# Copper recovery at the floor of a via during the off-time

## Problem

A cylindrical through-silicon via of depth $L$ = 100 µm and radius $a$ = 5 µm holds a copper methanesulfonate electrolyte. Copper is deposited on the sidewall at a current density $j$ = 2 mA/cm² until the concentration profile is steady. At $t=0$ the current is switched off. Use the following model.

- The coordinate $x$ runs from the mouth, $x=0$, to the floor, $x=L$. The geometry is fixed, and $c(x,t)$ is the Cu²⁺ concentration averaged over the cross-section.
- The ions move by diffusion alone, with a constant coefficient whose assumed value is $D$ = 500 µm²/s. The numerical results are therefore those of the model.
- The mouth is held at the bath concentration $c_b$ = 1000 mol/m³.
- The deposit is sidewall-dominated in the sense that $j$ is uniform over the sidewall and the floor carries no current. All the current deposits copper, at two electrons per ion.
- For $t>0$ no copper crosses the sidewall or the floor.

Define the deficit $u=c_b-c$, its initial value at the floor $u_0=u(L,0)$, and the gain at the floor

$$\Delta c(t)=c(L,t)-c(L,0)=u_0-u(L,t).$$

Find **(a)** the gain after an off-time $t_{\rm off}$ = 0.1 s, **(b)** the rate at which the floor concentration starts to rise, and **(c)** the time at which the floor deficit has fallen to one tenth of $u_0$.

## A wrong attempt

**This attempt is wrong. One of its five lines is false, and its answers to (a) and (b) are incorrect.** A tilde marks the quantities that rest on the false line.

**Line 1.** A slice of thickness $dx$ has wall area $2\pi a\,dx$ and volume $\pi a^2dx$. The wall takes up ions with flux $j/(2F)$, where $F$ is the Faraday constant, so the consumption per unit volume is

$$s=\frac{2\pi a}{\pi a^2}\,\frac{j}{2F}=\frac{j}{Fa}.$$

Its value is 41.5 mol/(m³ s). Averaging the diffusion equation over the cross-section gives, while the current flows,

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2}+s,\qquad u(0,t)=0,\qquad \frac{\partial u}{\partial x}(L,t)=0. \tag{1}$$

**Line 2.** The steady solution of (1) is the parabola

$$U(x)=\frac{s}{D}\left(Lx-\frac{x^2}{2}\right),\qquad u_0=U(L)=\frac{sL^2}{2D}. \tag{2}$$

Hence $u_0$ = 414.6 mol/m³, and the floor concentration at switch-off is 585.4 mol/m³.

**Line 3.** For $t>0$, equation (1) holds without the term $s$, with $u(x,0)=U(x)$. The modes that meet both boundary conditions are $\sin k_nx$, with $k_n=(2n+1)\pi/(2L)$ and $n=0,1,2,\dots$ Mode $n$ decays as $e^{-Dk_n^2t}=e^{-(2n+1)^2t/\tau}$, where

$$\tau=\frac{4L^2}{\pi^2D} \tag{3}$$

is the slowest recovery time, here 8.11 s. The modes are orthogonal on $0\le x\le L$, and the square of each integrates to $L/2$. Two integrations by parts, using $U(0)=0$, $U'(L)=0$, $\cos k_nL=0$ and $U''=-s/D$, give the amplitudes

$$b_n=\frac{2}{L}\int_0^L U(x)\sin k_nx\,dx=\frac{2s}{LDk_n^3}=\frac{32\,u_0}{\pi^3(2n+1)^3}. \tag{4}$$

**Line 4.** "Every higher mode has at most 1/27 of the amplitude of the slowest one and decays at least nine times as fast, so the slowest mode describes the floor from $t=0$ onward":

$$\tilde u(t)=\frac{32}{\pi^3}\,u_0\,e^{-t/\tau},\qquad \Delta\tilde c(t)=u_0\left(1-\frac{32}{\pi^3}e^{-t/\tau}\right). \tag{5}$$

**Line 5.** For (a), equation (5) gives $\Delta\tilde c(t_{\rm off})$ = −8.04 mol/m³ (**wrong**). For (b), its derivative at $t=0$ is

$$\frac{32\,u_0}{\pi^3\tau}=\frac{32}{\pi^3}\,\frac{sL^2}{2D}\,\frac{\pi^2D}{4L^2}=\frac{4}{\pi}\,s,$$

or 52.8 mol/(m³ s) (**wrong**). For (c), setting $\tilde u=u_0/10$ gives $t=\tau\ln(320/\pi^3)$ = 18.9 s.

## The symptom

**The gain is negative.** The attempt has the floor losing copper after the consumption has stopped. Reflect the profile evenly about the floor, which turns the off-time problem into source-free diffusion on $0\le x\le 2L$ with $u=0$ at both ends. By the maximum principle, $u$ cannot then exceed its largest initial value, which is $u_0$. Thus $\Delta c\ge0$ at every time. Equation (5) breaks this bound for all

$$t<t_\times=\tau\ln\frac{32}{\pi^3}.$$

Here $t_\times$ = 0.256 s, which is longer than the off-time in the problem.

**The initial value is not recovered.** At $t=0$, equation (5) gives $\tilde u/u_0=32/\pi^3$ = 1.032, whereas the ratio is 1 by the definition of $u_0$. The attempt makes the floor concentration drop by 13.3 mol/m³ in no time.

**The initial slope contradicts the diffusion equation.** At switch-off the profile is still $U$, and the reflected parabola is smooth across the floor. There the equation gives

$$\left.\frac{\partial c}{\partial t}\right|_{t\to0^+}=-D\,U''=s.$$

Diffusion was supplying each slice at the rate $s$ to balance the wall, and it continues to do so at the instant the wall stops consuming. The attempt's rate $4s/\pi$ is larger than this supply.

## The faulty line

**Line 4 is at fault.** Lines 1 to 3 are correct, and Line 5 follows from Line 4. A faster decay suppresses a mode after time has passed, but at $t=0$ every exponential equals 1. Since $\sin k_nL=(-1)^n$, the ratio of the second term to the first at the floor is

$$-\frac{1}{27}\,e^{-8t/\tau}\ \text{ in the deficit},\qquad -\frac13\,e^{-8t/\tau}\ \text{ in its time derivative}.$$

At $t_{\rm off}$ the factor $e^{-8t/\tau}$ is still 0.906, so the faster decay has done little to remove the second term.

The small amplitude does not justify the step either. Part (a) asks for a difference between two nearly equal deficits, so the dropped terms have to be compared with that difference and not with $u_0$. Part (b) asks for a derivative, which multiplies mode $n$ by $(2n+1)^2$ relative to the slowest mode and raises the ratio 1/27 to 1/3.

## The mended derivation

### The full series

Keep all the modes of (4). At the floor,

$$u(L,t)=\frac{32\,u_0}{\pi^3}\sum_{n=0}^{\infty}\frac{(-1)^n}{(2n+1)^3}\,e^{-(2n+1)^2t/\tau}. \tag{6}$$

The series converges uniformly for $t\ge0$. Because $\sum_{n\ge0}(-1)^n/(2n+1)^3=\pi^3/32$, it gives $u(L,0)=u_0$, which removes the jump. For $t>0$ it may be differentiated term by term:

$$\frac{d\,\Delta c}{dt}=\frac{4s}{\pi}\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}\,e^{-(2n+1)^2t/\tau}. \tag{7}$$

The terms alternate in sign and decrease in size, so the sum is positive and the gain rises steadily from zero. As $t\to0^+$, Abel's limit theorem and the Leibniz series $1-\tfrac13+\tfrac15-\dots=\pi/4$ give the rate $s$. All three symptoms have gone. The false factor $4/\pi$ came from replacing the Leibniz series by its first term.

### A form suited to early times

The function $U(x)-st$ satisfies the source-free diffusion equation, the initial condition and the condition at the floor. At the mouth it equals $-st$ instead of zero. Write therefore

$$u(x,t)=U(x)-st+w(x,t),$$

where $w$ solves the same equation, starts from zero, has zero slope at the floor and equals $st$ at the mouth. To construct it, define

$$G(z)=(1+2z^2)\,\mathrm{erfc}\,z-\frac{2z}{\sqrt\pi}\,e^{-z^2}.$$

Differentiation gives

$$G'=4z\,\mathrm{erfc}\,z-\frac{4}{\sqrt\pi}\,e^{-z^2},\qquad G''=4\,\mathrm{erfc}\,z,$$

so that $G''+2zG'=4G$. This relation makes

$$W(y,t)=st\,G\!\left(\frac{y}{2\sqrt{Dt}}\right)$$

a solution of $\partial W/\partial t=D\,\partial^2W/\partial y^2$. It equals $st$ at $y=0$, since $G(0)=1$, and it vanishes as $t\to0^+$ for $y>0$. Now add images:

$$w(x,t)=\sum_{m=0}^{\infty}(-1)^m\big[W(2mL+x,\,t)+W(2mL+2L-x,\,t)\big].$$

Each bracket is symmetric about $x=L$, so the slope at the floor is zero. At $x=0$ the sum telescopes to $W(0,t)=st$. The gain at the floor is $st-w(L,t)$, that is,

$$\Delta c(t)=st\left[1-2\sum_{m=0}^{\infty}(-1)^m\,G\big((2m+1)z_0\big)\right],\qquad z_0=\frac{L}{2\sqrt{Dt}}. \tag{8}$$

Since $G''>0$ and both $G$ and $G'$ tend to zero at large $z$, the function $G$ is positive and decreasing. The series in (8) therefore alternates with decreasing terms, and

$$st\,\big[1-2G(z_0)\big]<\Delta c(t)<st. \tag{9}$$

At $t_{\rm off}$, $z_0$ = 7.07 and $2G(z_0)$ = 5.8 × 10⁻²⁵. The recovery over this off-time is thus linear to within that fraction, and $\Delta c=s\,t_{\rm off}$ = 4.15 mol/m³. Summing (6) gives the same value.

### Late times

The series (6) also alternates with decreasing terms, so the error of its first term is smaller than its second term:

$$0<\frac{\tilde u(t)-u(L,t)}{\tilde u(t)}<\frac{1}{27}\,e^{-8t/\tau}. \tag{10}$$

The single exponential $(32/\pi^3)\,u_0\,e^{-t/\tau}$ is therefore the late-time form of the floor deficit. At the time found for part (c), the bound in (10) is 2.9 × 10⁻¹⁰, so that answer stands.

## Size of the error

In part (a) the attempt gives −8.04 mol/m³ in place of 4.15 mol/m³. The sign is wrong, and the shortfall of 12.2 mol/m³ is 2.94 times the true gain. The floor concentration at the end of the off-time comes out as 577.4 mol/m³ in place of 589.6 mol/m³, which is 2.07 % too low. In part (b) the rate is too high by the fraction $4/\pi-1$, or 27.3 %, for any values of $L$, $D$ and $s$.

The table compares the two gains for several off-times in the same via.

| Off-time (s) | $\Delta c$ from (6) (mol/m³) | $\Delta\tilde c$ from (5) (mol/m³) | $(\Delta\tilde c-\Delta c)/\Delta c$ (%) |
|---|---|---|---|
| 0.05 | 2.07 | -10.66 | −614 |
| 0.1 | 4.15 | -8.04 | −294 |
| 0.5 | 20.73 | 12.31 | −40.6 |
| 1 | 41.44 | 36.37 | −12.2 |
| 2 | 81.98 | 80.27 | −2.09 |
| 5 | 183.74 | 183.68 | −0.0335 |

The shortfall $\Delta c-\Delta\tilde c$ is positive by (10). It decreases with time, because the first term of (7) exceeds the whole sum. Since $\Delta c$ increases, the relative error falls steadily in magnitude. Solving (5) and (6) for a shortfall of 1 % of the gain gives $t$ = 0.306 $\tau$, here 2.48 s. The single exponential gives the gain to better than 1 % for off-times longer than this, which is 24.8 times $t_{\rm off}$.

The gain from the full series (6) is compared in the figure with the slowest mode alone (5) and with the line $st$, for the same via with $D$ = 500 µm²/s and $s$ = 41.5 mol/(m³ s). The true gain starts from zero and follows $st$ before bending slowly below it. The single exponential starts 13.3 mol/m³ below zero, stays negative until $t_\times$ = 0.256 s, and approaches the true gain from below, coming within 1 % of it at 2.48 s.

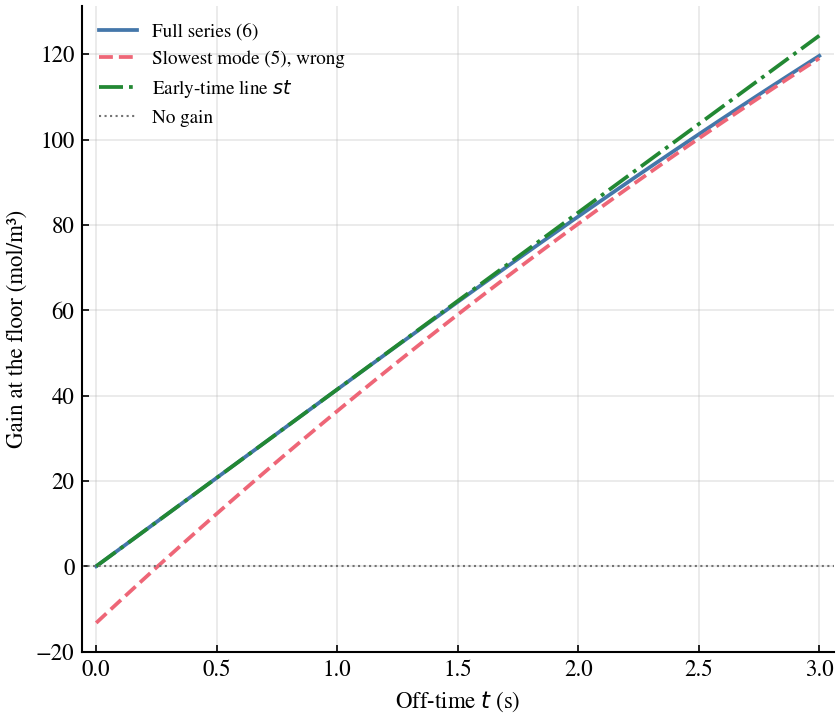

Changing the prefactor does not mend the attempt. A curve $Ae^{-t/\tau}$ needs $A=u_0$ to match the initial value, $A=s\tau=8u_0/\pi^2$ to match the initial slope, and $A=32u_0/\pi^3$ to match the late decay, and no two of these agree. The choice $A=u_0$ restores the sign of the gain, but its initial rate is $u_0/\tau=\pi^2s/8$. It gives 5.08 mol/m³ for part (a), which is 22.6 % too high.

## Answers

These hold for diffusion with constant $D$, a mouth held at $c_b$, a floor that carries no current, and an off-time that starts from the steady profile (2).

**(a)** The gain is $\Delta c=s\,t_{\rm off}$ = **4.15 mol/m³**, within the bound (9). This is 1 % of the initial floor deficit.

**(b)** The initial rate is $s=j/(Fa)$ = **41.5 mol/(m³ s)**.

**(c)** The floor deficit falls to one tenth at $t=\tau\ln(320/\pi^3)$ = **18.9 s**, where $\tau=4L^2/(\pi^2D)$ = 8.11 s is the slowest recovery time.